The system is a two-orbital square-lattice model. Its lower band has Chern number $-1$ at $m=1$ and $0$ at $m=3$. The Bloch state $u$ is the normalized projection of one fixed orbital, and $w$ is its Wannier function. Lengths are in units of $a$.

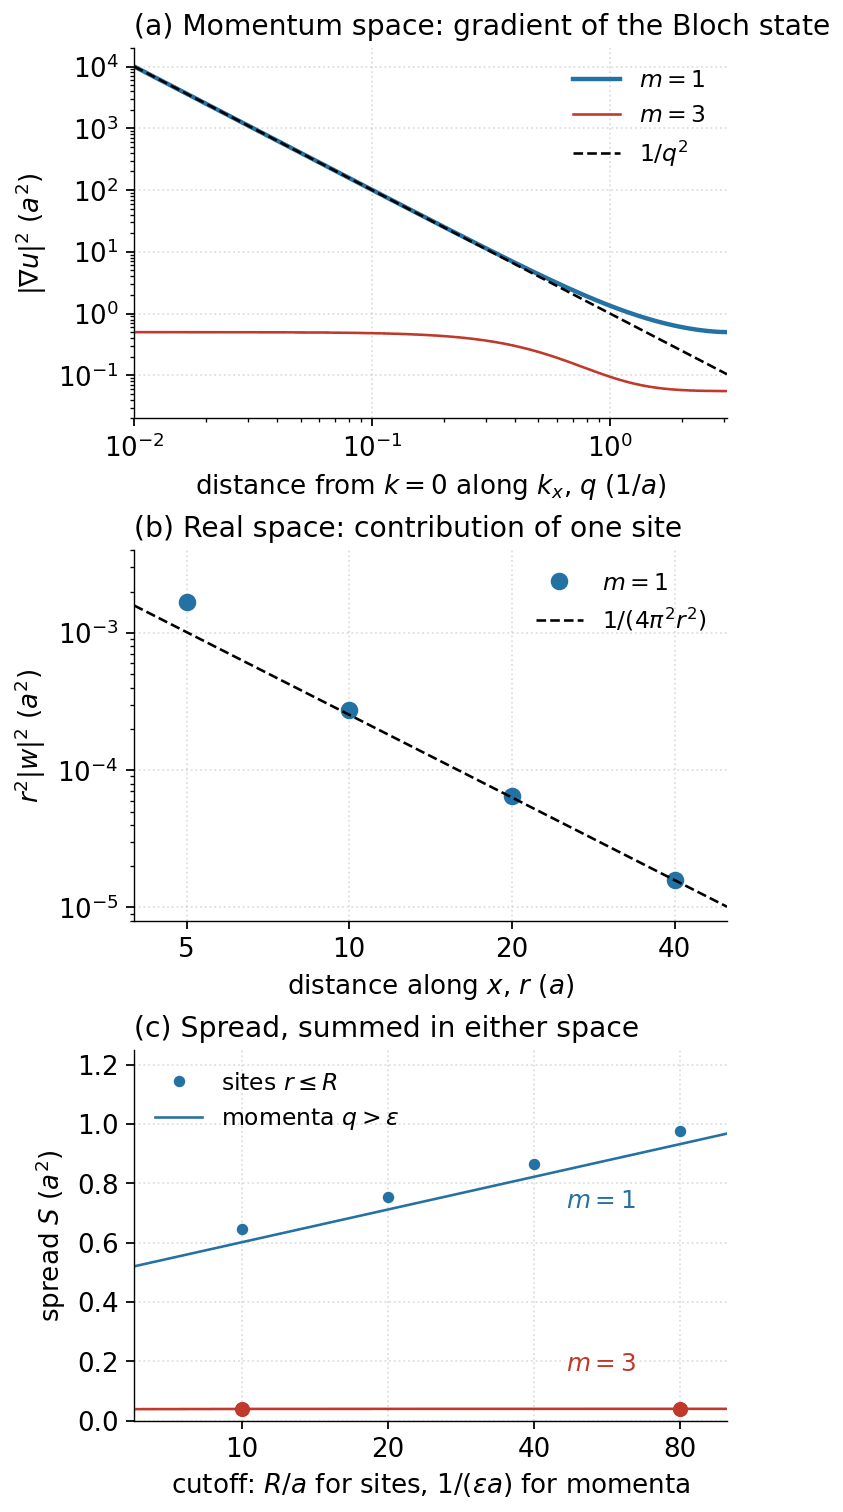

1. **In (c), the blue points run parallel to the blue line.** The points sum $r^2|w|^2$ over sites within $R$; the line integrates $|\nabla u|^2/(4\pi^2)$ over momenta outside $\varepsilon$. Parseval's theorem equates the complete sums, but here both diverge, so what they share is a growth rate.

2. **Panel (a) fixes that rate.** The blue curve joins the dashed line at small $q$, the mark of a unit phase vortex at $k=0$. The vortex is isotropic, so the cut along $k_x$ stands for all directions, and the rate per unit of $\ln(1/\varepsilon)$ is
$$2\pi q\cdot\frac{1}{4\pi^2q^2}\cdot q=\frac{1}{2\pi}.$$

3. **Panel (b) fixes it again, from the other end.** Once the points settle on their dashed line, a ring of sites gives, per unit of $\ln R$,
$$2\pi r\cdot\frac{1}{4\pi^2r^2}\cdot r=\frac{1}{2\pi}.$$
Each doubling of either cutoff therefore adds $\ln 2/(2\pi)\approx0.11\,a^2$. Check it on the blue points in (c), from the first to the last.

4. **The vertical gap between points and line stays open.** It is about $0.04\,a^2$. Divided by the slope, that is a shift of $0.04\times2\pi\approx0.25$ in $\ln R$: a site cutoff $R$ does the work of a momentum cutoff $1/\varepsilon\approx1.3R$. A sharp disc in one space is not a sharp disc in the other, and a logarithm preserves such a factor as a constant.

5. **The red points show no such gap.** In (a) the red curve levels off towards $q=0$, so the excluded disc contributes only in proportion to $\varepsilon^2$. With a finite total, both cutoffs must reach the same spread.